Gate-oxide stress from an electron-shaded aluminium comb: a worked problem with margin comments

PROBLEM

An aluminium comb is being etched under a mask of dense parallel lines. The open areas around it have cleared. Between the lines a thin aluminium film remains, which joins the whole comb to one gate. Lines and gaps are equally wide. The exposed floor has R = 1000 times the area of the gate, and the gate oxide is SiO₂ of thickness d = 5 nm.

Assumed parameters of the model:
• ion current density at an open surface, Ji = 1 mA/cm²
• ion energy on arrival at an open surface, Wi = 100 eV
• electron temperature as an energy, kTe = 4 eV
• potential barrier for electrons at the mouth of each gap, φ = 1 V
• charge to breakdown of the gate oxide, Qbd = 10 C/cm²
• tunnelling constants of the gate oxide, A = 10⁻⁶ A/V² and B = 25 V/nm
• relative permittivity of both oxides, ε = 3.9
• thickness of the field oxide under the comb, D = 500 nm

Find the fraction S of the open-surface electron flux that reaches the floor, the gate-oxide current density J, the oxide voltage V, and the time to breakdown.

Premises. The sheath is steady and collisionless. Ions travel straight down. Tops and side walls of the lines are insulating, and the floor emits no electrons. The silicon stays at the potential of an open surface, where ion and electron fluxes balance. The field oxide carries no steady current. The gate current is uniform, Qbd does not depend on J, and φ stays constant during the exposure. Work-function differences and the voltage drop in the silicon are set to zero.

SOLUTION, AS MARGIN COMMENTS

1. Beside "the fluxes balance"

Count current as positive when it flows from the plasma into the floor, and from the gate through the oxide into the silicon. Ji and Je are magnitudes. Balance at an open surface means

Je = Ji.

This fixes the electron flux offered to the comb. It does not make the net current to the floor zero, because the floor receives Ji from the ions and S·Je = S·Ji from the electrons. Its net current density is Ji(1 − S).

2. Beside "electrons arrive with fraction S"

Negative charge on the upper side walls lowers the potential at the mouth by φ below that of an open surface. Take this barrier as uniform across the gap, and let every electron that passes it land on the floor.

A Maxwellian distribution that climbs a retarding sheath keeps its exponential dependence on energy. At the open-surface potential, the arriving flux with normal speed v is therefore proportional to v·exp(−mv²/2kTe) dv. An electron passes if mv²/2 > eφ. With u = mv²/2, so that du = mv dv,

S = ∫ from eφ to ∞ of exp(−u/kTe) du ÷ ∫ from 0 to ∞ of exp(−u/kTe) du
S = exp(−eφ/kTe).

Here eφ/kTe = 0.250, so S = 0.779 and 1 − S = 0.221.

3. Beside "R is the antenna ratio"

The area that counts is the exposed floor. The line tops are insulating and pass no steady current to the metal. With equal lines and gaps, the footprint of the comb is twice the floor area, so using the footprint would double J.

The film is one conductor, and its only steady outlet is the gate oxide. Conservation of current gives

J × (gate area) = Ji(1 − S) × (floor area)
J = R·Ji·(1 − S).

In numbers, J = 1000 × 1 mA/cm² × 0.221 = 0.221 A/cm².

4. Beside "the oxide carries all the excess current"

This condition determines the oxide voltage. The floor charges positively until electrons tunnel from the silicon to the gate at the required rate. With the Fowler–Nordheim law for the oxide field E,

J = A·E²·exp(−B/E).

Put z = B/E. Then z²·exp(z) = A·B²/J. The square root, divided by 2, is

(z/2)·exp(z/2) = (B/2)·√(A/J),

so z = 2·W[(B/2)·√(A/J)], where W is the principal Lambert function, defined by W·exp(W) = its argument.

The unit of B·√(A/J) is (V/m)·√[(A/V²)/(A/m²)] = 1, as the function requires. The result is z = 20.3, hence E = B/z = 1.23 V/nm and V = E·d = 6.14 V.

5. Beside "ions reach the floor unshaded"

The floor now stands V above the open-surface potential. A singly charged ion gives up eV = 6.14 eV on its way there, which is less than Wi = 100 eV. All ions still arrive, and their current density on the floor remains Ji.

The electrons that reach the floor have already crossed the mouth barrier. The higher floor potential does not change their number while φ is fixed. If φ differs between an uncharged and a charged floor, the value for the charged floor belongs in S.

6. Beside "the current is steady"

At first the surplus charges the capacitance. Per unit gate area, the gate and the comb over field oxide contribute

C = ε·ε₀·(1/d + 2R/D) = 14.5 µF/cm².

The factor 2 is the footprint of comment 3. Let U be the momentary oxide voltage, with U = 0 at the start, and Jt(U) the tunnelling current density. Then

C·dU/dt = J − Jt(U).

Since Jt rises with U, U climbs towards V without passing it. With r = U/V, the law of comment 4 gives Jt/J = r²·exp[z(1 − 1/r)]. The time to reach r = 0.99 is

t₁ = (C·V/J) × ∫ from 0 to 0.99 of dr/{1 − r²·exp[z(1 − 1/r)]} = 0.426 ms.

7. Beside "divide Qbd by the current"

Integrating the charging equation from 0 to t gives the charge that has crossed the oxide:

∫ Jt dt = J·t − C·U(t).

Breakdown comes when this equals Qbd, so

t = (Qbd + C·U)/J.

The first term is the familiar result:

Qbd/J = Qbd/[R·Ji·(1 − S)] = (10 C/cm²)/(0.221 A/cm²) = 45.2 s.

The unit is C/A = s. This time exceeds t₁, so at breakdown U lies between 0.99·V and V. The capacitive term therefore adds at most C·V/J = 0.403 ms.

8. Beside "S is known approximately"

The time depends on the difference 1 − S. Raising S by δ multiplies the time by (1 − S)/(1 − S − δ). For δ = 0.05, Qbd/J grows from 45.2 s to 58.4 s.

If S is unknown, 1 − S ≤ 1 still gives a lower bound: Qbd/J ≥ Qbd/(R·Ji) = 10 s.

Comment 8 turns on the difference 1 − S, so Qbd/J is plotted here against S, with R = 1000, Ji = 1 mA/cm² and Qbd = 10 C/cm² held fixed. The curve leaves the lower bound at S = 0 and steepens as S grows, so the same error in S shifts the time more when S is closer to 1. The vertical lines mark the model's S = 0.779 and the value raised by δ = 0.05.

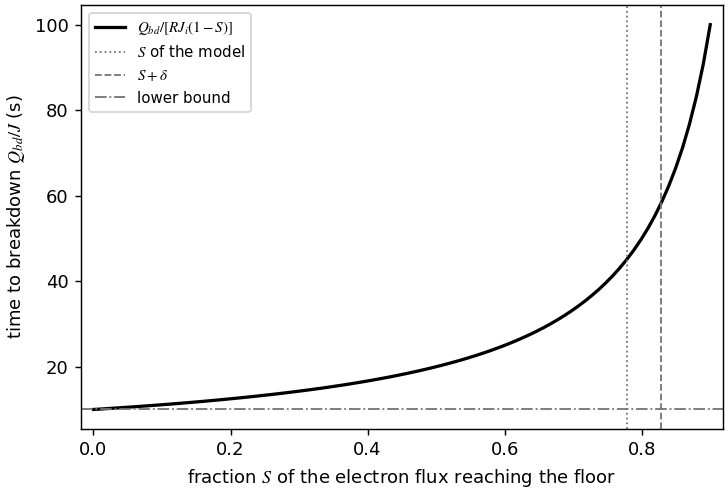

ANSWER FOR THE MODEL

S = 0.779
J = 0.221 A/cm²
V = 6.14 V
Time to breakdown = 45.2 s, with a capacitive addition of at most 0.403 ms